Dear Ingrid,

Two InGaAs/InAlAs cascade stacks on InP, grown by one recipe with $N$ and $2N$ periods, determine how fast the layers interdiffuse during growth. The ratio of their satellite peaks suffices, and the satellite strength of a freshly grown period need not be known beforehand.

**The data**

The readings are made for this exercise and rounded as data are. The stacks have $N=$ 20 and $2N=$ 40 periods. Each period takes $t_p=$ 120 s and has the thickness $P=$ 50.0 nm, with a standard error of 0.1 nm. Satellite orders $m$ are counted from the zeroth-order peak of the same reflection. Peak heights are corrected for background and absorption, and the resolution is finer than the peak width.

| Order $m$ | $I_N$ (counts/s) | $I_{2N}$ (counts/s) |
|---|---|---|
| 10 | 1290 | 3310 |
| 15 | 310 | 545 |

Each height has an independent relative standard error $\varepsilon=$ 1 %. Wanted are the interdiffusion coefficient $D$, the peak intensity $i_m$ that one freshly completed period would give alone, and the satellite loss in the longer stack, all with their errors.

**The model**

Let $c(z,t)$ be the aluminium fraction on the group-III sites minus its mean over a period. I assume that aluminium and gallium exchange at fixed indium fraction, with $D$ independent of depth, composition and time. The satellite at $q=2\pi m/P$ is taken as kinematic, with an amplitude proportional to

$$A(t)=\int_{\rm stack} c(z,t)\,e^{-iqz}\,dz .$$

Inserting $\partial c/\partial t=D\,\partial^2c/\partial z^2$ and integrating by parts twice gives $-q^2DA$ plus terms at the two ends. I drop the term at the buffer. At the growing surface I assume that deposition and diffusion repeat from period to period. Their contributions also repeat in phase, because $e^{-iqP}=1$. Hence

$$\frac{dA}{dt}=-q^2D\,A+s(t),\qquad s(t+t_p)=s(t).$$

With $x=q^2Dt_p$, integration over one period gives

$$A_n=e^{-x}A_{n-1}+a,\qquad A_0=0,$$

where $a$ is the contribution of the newest period at the moment it is complete. It includes whatever diffusion took place while that period was being deposited. Older periods carry more factors $e^{-x}$, so the sum is geometric:

$$A_N=a\,\frac{1-e^{-Nx}}{1-e^{-x}} .$$

If every period had stayed as it was on completion, the amplitude would be $Na$. The reduction factors are therefore

$$F_N=\frac{1-e^{-Nx}}{N(1-e^{-x})}\ \text{ for the amplitude},\qquad F_N^2\ \text{ for the intensity}.$$

**Inverting the ratio**

Write $L=Nx=Nq^2Dt_p$. Since $1-e^{-2L}=(1-e^{-L})(1+e^{-L})$, the unknown $a$ and the common instrument factor cancel:

$$\rho=\frac{I_{2N}}{I_N}=(1+e^{-L})^2,\qquad L=-\ln(\sqrt{\rho}-1).$$

A positive, finite $D$ requires $1<\rho<4$, and both measured ratios comply. Then

$$D=\frac{P^2L}{4\pi^2m^2Nt_p},\qquad i_m=I_N\left(\frac{1-e^{-L/N}}{1-e^{-L}}\right)^2,\qquad F_{2N}^2=\frac{I_{2N}}{(2N)^2\,i_m}.$$

**How the errors carry through**

I work to first order in the errors. Let $\delta_1$ and $\delta_2$ be the relative errors of $I_N$ and $I_{2N}$. Differentiating $\ln\rho=2\ln(1+e^{-L})$ gives

$$\delta L=\frac{e^L+1}{2}\,(\delta_1-\delta_2).$$

For independent errors of equal size, the intensities thus contribute to $D$ the relative standard error

$$u_m=\sqrt2\,\varepsilon\,\frac{e^L+1}{2L}.$$

For $i_m$ we need the slope of the logarithm of the geometric sum:

$$g=-\frac{d}{dL}\ln\frac{1-e^{-L}}{1-e^{-L/N}}=\frac{1}{N(e^{L/N}-1)}-\frac{1}{e^L-1}.$$

With $G=g\,(e^L+1)$,

$$\delta\ln i_m=\delta_1+2g\,\delta L=(1+G)\,\delta_1-G\,\delta_2,$$

$$\delta\ln F_{2N}^2=\delta_2-\delta\ln i_m=(1+G)(\delta_2-\delta_1).$$

The relative standard errors are $\varepsilon\sqrt{(1+G)^2+G^2}$ for $i_m$ and $\sqrt2\,(1+G)\,\varepsilon$ for $F_{2N}^2$.

**What your numbers give**

| Quantity | $m=$ 10 | $m=$ 15 |
|---|---|---|
| $\rho$ | 2.57 | 1.76 |
| $L$ | 0.508 | 1.12 |
| $D$ (nm²/s) | 1.34 × 10⁻⁴ | 1.31 × 10⁻⁴ |
| $u_m$ (%) | 3.71 | 2.57 |
| $i_m$ (counts/s) | 5.11 | 2.03 |
| error of $i_m$ (%) | 2.44 | 3.00 |
| $F_{2N}^2$ | 0.405 | 0.168 |
| error of $F_{2N}^2$ (%) | 3.04 | 3.62 |

The two orders test the model, because $\lambda=L/m^2=4\pi^2DNt_p/P^2$ must not depend on $m$. The two values of $\ln\lambda$ differ by 0.019, which is less than the standard error of their difference, 0.045. The data are therefore consistent with the $q^2$ law.

I combine the logarithms with inverse-variance weights. The weight of order 10 is $w=u_b^2/(u_a^2+u_b^2)=$ 0.32, where $a$ and $b$ denote the lower and the higher order. The error of $P$ is common to both and enters afterwards, through $D\propto P^2$. Taking it as independent of the intensity errors, and $t_p$ as free of error,

$$\left(\frac{\sigma_D}{D}\right)^2=\frac{u_a^2u_b^2}{u_a^2+u_b^2}+\left(\frac{2\sigma_P}{P}\right)^2 .$$

The result is **$D=$ 1.32 × 10⁻⁴ nm²/s, with a relative standard error of 2.1 %**.

**Which satellite to measure next**

At fixed $\varepsilon$, the error $u_m$ is smallest where the derivative of $(e^L+1)/L$ vanishes:

$$(L-1)e^L=1,\qquad L^*=1+W(e^{-1}),$$

with $W$ the principal Lambert function. The left side rises steadily from $-1$ for $L>0$, so there is one such point, and it is a minimum. Numerically $L^*=$ 1.28. For your recipe this corresponds to $m=\sqrt{L^*/\lambda}=$ 16.0, with the combined $\lambda$. A whole order close to this value is a good choice if its peak can be read with the same relative error.

How much precision in $D$ is lost by measuring an order away from the optimum? The plot shows the intensities' contribution $u_m$ against $m$ for your recipe with $N=$ 20, the combined $\lambda$ and $\varepsilon=$ 1 % held fixed. The minimum is shallow, and order 15 already lies almost at it, but the error climbs steeply towards much lower or much higher orders.

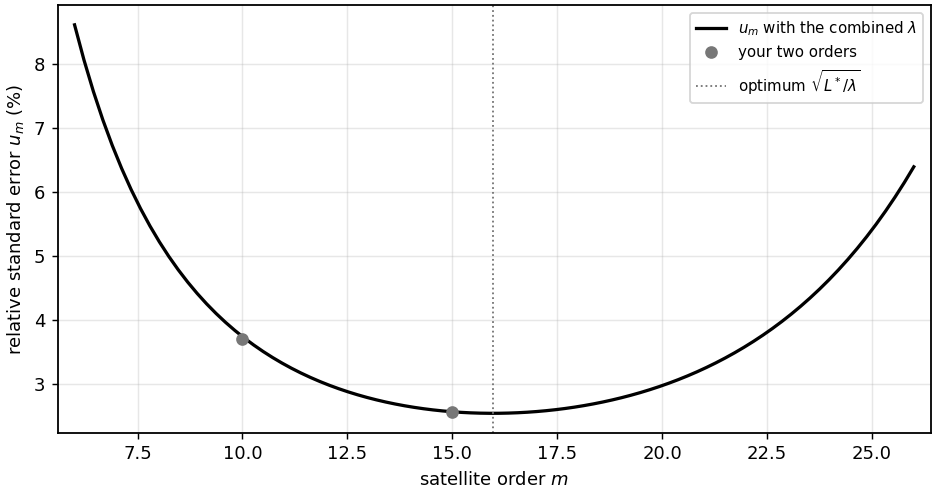

If both stacks are afterwards held at growth temperature for the same time $t_h$, and the end terms are dropped during the hold, both amplitudes gain the factor $e^{-q^2Dt_h}$. The ratio $\rho$ and the inferred $D$ stay as they are, while the inferred $i_m$ falls by $e^{-2q^2Dt_h}$. The pair of stacks thus separates diffusion during growth from a heat treatment that both have shared.

Yours,
Tomas